# Intermediate Hamiltonian for a bond pulled to dissociation

## Problem

A two-electron model describes a Si–Si bond that is pulled apart into two dangling bonds. The stretch $x$ is measured from a reference length. The basis has three orthonormal singlet configurations: covalent $|C\rangle$, ionic $|I\rangle$ and excited ionic $|X\rangle$. In this order,

$$H=\begin{pmatrix}0&-2t&0\\-2t&U&g\\0&g&\Delta\end{pmatrix},\qquad t(x)=t_0e^{-x/a}.$$

A repulsion $W(x)=W_0e^{-2x/a}$ is added to each eigenvalue to give a potential curve. All parameters are assumed, and all results are the model's:

- $U$ = 1 eV, $\Delta$ = 5 eV, $g$ = 0.5 eV;
- $t_0$ = 3 eV, $W_0$ = 3 eV, $a$ = 1 Å.

$P$ projects on the model space spanned by $|C\rangle$ and $|I\rangle$, and $Q=1-P$. The ground state, of energy $E_m$, is the main state. The remaining direction in the model space is the buffer.

1. Construct an operator $H_{\rm int}$ on the model space that reproduces $E_m$ and the projection of the main state, with no buffer energy in its denominators.
2. Derive the leading error of its buffer root.
3. Find the stretch $x_c$ at which $|X\rangle$ is degenerate with the zeroth-order buffer state. Solve for the main state there.
4. Find the well depth. Tabulate the ground-state curve and the buffer error at $x=0$, $x_c$, 1 Å, 2 Å and at dissociation.

## Solution

### 1. Main root

Let $H$ be Hermitian and $V=PHQ+QHP$. For real $E$ outside the spectrum of $QHQ$, define $G(E)=(E-QHQ)^{-1}$ on the $Q$ space. With $\phi=P\psi$, the equation $H\psi=E\psi$ splits into

$$PHP\,\phi+PVQ\,\psi=E\phi,\qquad Q\psi=G(E)\,QVP\,\phi .$$

Insert the second equation into the first:

$$H_{\rm eff}(E)\,\phi=E\phi,\qquad H_{\rm eff}(E)=PHP+PVQ\,G(E)\,QVP. \tag{1}$$

Conversely, each solution of (1) gives an eigenvector $\psi=\phi+G(E)QVP\phi$ of $H$. The energy derivative is negative semidefinite:

$$H_{\rm eff}'(E)=-PVQ\,G(E)^2\,QVP. \tag{2}$$

For normalised $\phi$ it follows that $\|Q\psi\|^2=-\langle\phi|H_{\rm eff}'|\phi\rangle$. The weight of the state in the model space is therefore $Z=(1-\langle\phi|H_{\rm eff}'|\phi\rangle)^{-1}$.

Fix the energy argument at the main root:

$$\boxed{H_{\rm int}=H_{\rm eff}(E_m)=PHP+PVQ\,(E_m-QHQ)^{-1}\,QVP.} \tag{3}$$

This operator is Hermitian. By (1), $H_{\rm int}P\psi_m=E_mP\psi_m$ at any coupling strength, so both $E_m$ and the full projection $P\psi_m$ are reproduced. The denominators are differences between $E_m$ and the eigenvalues of $QHQ$; no buffer energy enters. Since $E_m$ appears in (3), it is found self-consistently.

### 2. Buffer root

Let $H_{\rm int}\chi=\tilde E_b\chi$, with $\chi$ the normalised buffer eigenvector. Let $E_b$ be an eigenvalue of $H$, with $H_{\rm eff}(E_b)\phi_b=E_b\phi_b$. Take the matrix element of $H_{\rm eff}(E_m)-H_{\rm eff}(E_b)$ between $\chi$ and $\phi_b$, and use

$$G(E_m)-G(E_b)=(E_b-E_m)\,G(E_m)G(E_b).$$

The result is

$$(\tilde E_b-E_b)\langle\chi|\phi_b\rangle=(E_b-E_m)\,\langle\chi|PVQ\,G(E_m)G(E_b)\,QVP|\phi_b\rangle. \tag{4}$$

Define $\rho=|E_b-E_m|/d$, where $d$ is the distance from $E_m$ to the spectrum of $QHQ$. Take three premises: the coupling is weak; $\rho\ll1$; and $E_b$ and $\tilde E_b$ tend to the same nondegenerate eigenvalue of $PHP$ as $V\to0$. Then $\phi_b=\chi+O(V^2)$, and

$$G(E_b)=G(E_m)\,[1+(E_b-E_m)G(E_m)]^{-1}=G(E_m)\,[1+O(\rho)].$$

To leading order in $V$ and $\rho$, (2) and (4) give

$$\boxed{\tilde E_b-E_b\simeq\delta_1=-(E_b-E_m)\,\langle\chi|H_{\rm eff}'(E_m)|\chi\rangle.} \tag{5}$$

For a buffer state above the main state, $\delta_1\ge0$.

### 3. The intruder crossing

The eigenvalues of $PHP$ are $\varepsilon_\pm=U/2\pm\sqrt{U^2/4+4t^2}$. Rayleigh–Schrödinger theory in $V$ shifts the upper state $|+\rangle$ at second order by

$$\frac{g^2\,|\langle I|+\rangle|^2}{\varepsilon_+-\Delta}.$$

This shift has a pole at $\varepsilon_+=\Delta$, where $|X\rangle$ is an intruder. From $\varepsilon_+(\varepsilon_+-U)=4t^2$, the pole lies at

$$t_c=\tfrac12\sqrt{\Delta(\Delta-U)}=2.236\ \text{eV},\qquad x_c=a\ln\frac{t_0}{t_c}=0.294\ \text{Å}.$$

For this model, (1) amounts to a shifted ionic energy:

$$H_{\rm eff}(E)=\begin{pmatrix}0&-2t\\-2t&u(E)\end{pmatrix},\qquad u(E)=U-\frac{g^2}{\Delta-E}.$$

Its eigenvalues are

$$\lambda_\pm(E)=\frac{u}{2}\pm\sqrt{\frac{u^2}{4}+4t^2}. \tag{6}$$

The eigenvector belonging to $\lambda$ is proportional to $(2t,-\lambda)$, with ionic weight $w(\lambda)=\lambda^2/(\lambda^2+4t^2)$. The Hellmann–Feynman theorem gives

$$\lambda_\pm'(E)=-\frac{w(\lambda_\pm)\,g^2}{(\Delta-E)^2}\le0 .$$

For $t>0$ the determinant $-4t^2$ is negative, so $\lambda_-<0<\lambda_+$. Below $\Delta$, the equation $\lambda_-(E)=E$ thus has one root, $E_m<0$. The equation $\lambda_+(E)=E$ has one root $E_b$ between $0$ and $\Delta$, because $\lambda_+\to0$ as $E$ rises to $\Delta$. These are the two lowest eigenvalues of $H$. Three consequences follow:

- The denominator of $H_{\rm int}$ obeys $\Delta-E_m\ge\Delta$ along the whole curve.
- The buffer root is an upper bound: $\tilde E_b=\lambda_+(E_m)\ge\lambda_+(E_b)=E_b$.
- The iteration $E\mapsto\lambda_-(E)$ converges, since for $E\le0$ it is a contraction with $|\lambda_-'|\le g^2/\Delta^2$ = 0.010.

At $x_c$, start from $\varepsilon_-$ = -4.000 eV:

| Step | $u$ (eV) | $\lambda_-$ (eV) |
|---|---|---|
| 1 | 0.972222 | -4.012367 |
| 2 | 0.972260 | -4.012350 |
| 3 | 0.972260 | -4.012350 |

The converged denominator is $\Delta-E_m$ = 9.012 eV, and

$$H_{\rm int}=\begin{pmatrix}0&-4.4721\\ -4.4721&0.9723\end{pmatrix}\ \text{eV}.$$

Its roots are $E_m$ = -4.012350 eV and, from the trace, $\tilde E_b=u(E_m)-E_m$ = 4.9846 eV. The normalised projection of the main state and its weight are

$$\phi_m=0.7443\,|C\rangle+0.6678\,|I\rangle,\qquad Z=\left[1+\frac{w(E_m)\,g^2}{(\Delta-E_m)^2}\right]^{-1}=0.99863.$$

Direct diagonalisation of the $3\times3$ matrix gives -4.012350 eV, 4.6337 eV and 5.3786 eV. The lowest value agrees with $E_m$. The buffer root lies between the other two.

### 4. Potential curve and buffer error

The ground-state curve is $\mathcal E(x)=E_m+W$. Since $W=W_0t^2/t_0^2$ and $4t^2=E_m[E_m-u(E_m)]$, it can be parametrised by $E_m$:

$$\mathcal E=E_m+\frac{W_0}{4t_0^2}\,E_m\,[E_m-u(E_m)].$$

The minimum is at $E_m$ = -5.506 eV, where $t$ = 2.987 eV and $x$ = 0.0044 Å.

At dissociation $t\to0$ and $H_{\rm int}$ becomes diagonal. As $u(0)>0$, the main state is $|C\rangle$ and $E_m=\mathcal E=0$. The well depth is therefore $D_e$ = 2.532 eV. In the same limit,

$$\tilde E_b=U-\frac{g^2}{\Delta},\qquad E_b=\frac{U+\Delta}{2}-\sqrt{\frac{(\Delta-U)^2}{4}+g^2}.$$

At any stretch, the quantities in (5) are

$$\delta_1=(E_b-E_m)\,\frac{w(\tilde E_b)\,g^2}{(\Delta-E_m)^2},\qquad \rho=\frac{E_b-E_m}{\Delta-E_m}.$$

With a single $Q$ state, $G(E_b)=G(E_m)/(1-\rho)$. Inserting the eigenvectors $(2t,-\tilde E_b)$ and $(2t,-E_b)$ into (4) gives the error without expansion:

$$\tilde E_b-E_b=\frac{\kappa\,\delta_1}{1-\rho},\qquad \kappa=\frac{E_b\,(\tilde E_b^2+4t^2)}{\tilde E_b\,(E_b\tilde E_b+4t^2)}. \tag{7}$$

Solving $\lambda_\pm(E)=E$ with (6) at each stretch gives the energies:

| $x$ (Å) | $E_m$ (eV) | $\mathcal E$ (eV) | $\tilde E_b$ (eV) | $E_b$ (eV) |
|---|---|---|---|---|
| 0 | -5.5317 | -2.5317 | 6.5080 | 4.9261 |
| 0.294 | -4.0123 | -2.3457 | 4.9846 | 4.6337 |
| 1 | -1.7776 | -1.3716 | 2.7408 | 2.6975 |
| 2 | -0.4647 | -0.4097 | 1.4189 | 1.4011 |
| $\infty$ | 0 | 0 | 0.9500 | 0.9384 |

The buffer error and its leading estimate are:

| $x$ (Å) | $\tilde E_b-E_b$ (meV) | $\delta_1$ (meV) | $\rho$ | $\kappa$ |
|---|---|---|---|---|
| 0 | 1581.9 | 12.7 | 0.9930 | 0.871 |
| 0.294 | 350.9 | 14.7 | 0.9594 | 0.967 |
| 1 | 43.2 | 14.8 | 0.6603 | 0.994 |
| 2 | 17.8 | 11.8 | 0.3414 | 0.997 |
| $\infty$ | 11.6 | 9.4 | 0.1877 | 1 |

By (7), $\delta_1$ is the fraction $(1-\rho)/\kappa$ of the buffer error. This fraction is 0.812 at dissociation and 0.042 at $x_c$, where $\rho$ is close to 1 and the premise $\rho\ll1$ is violated. For $x<x_c$ the third premise is violated too: as $g\to0$, $E_b$ tends to $\Delta$ while $\tilde E_b$ tends to $\varepsilon_+$.

The main root needs none of these three premises. Its condition is $E_m\ne\Delta$, which holds at every stretch, so $H_{\rm int}$ gives the model's ground-state curve through the crossing and out to dissociation.

The stretch $x$ is varied in the figure, which shows the two roots of $H_{\rm int}$, the two upper eigenvalues of $H$ and the ground-state curve $E_m+W$ for $U$ = 1 eV, $\Delta$ = 5 eV and $g$ = 0.5 eV. The buffer root $\tilde E_b$ follows $E_b$ at large stretch, but passes through the avoided crossing at $x_c$ = 0.294 Å and lies closer to the third eigenvalue at $x=0$. The main root $E_m$, which is the exact lowest eigenvalue, and the ground-state curve stay smooth through the crossing.

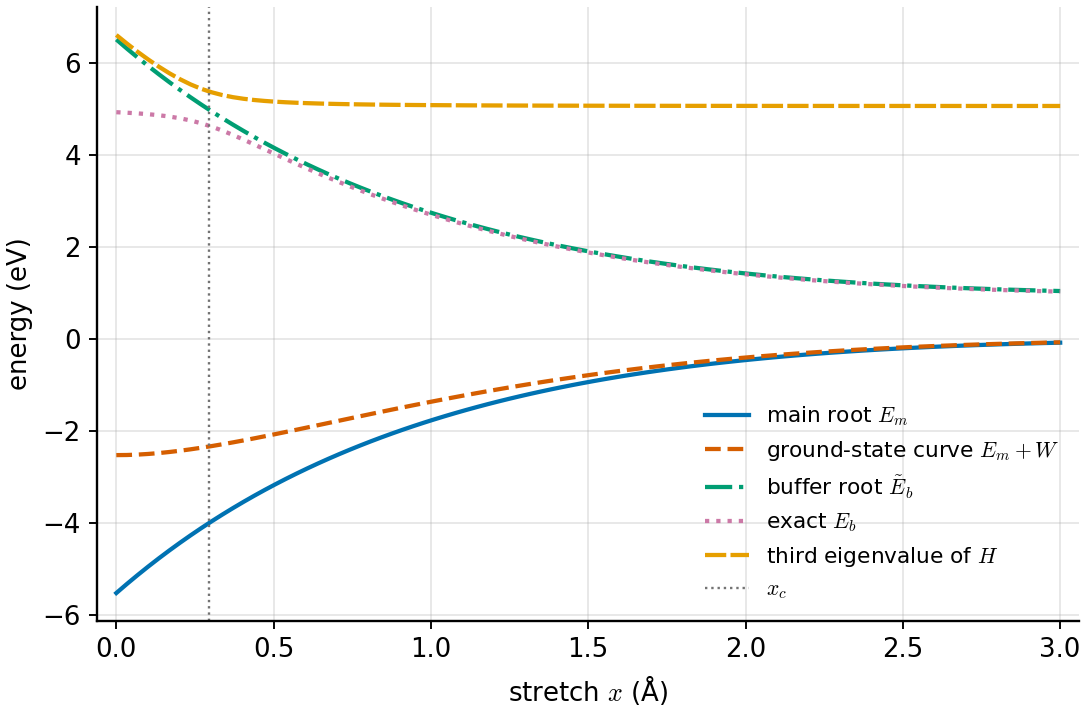

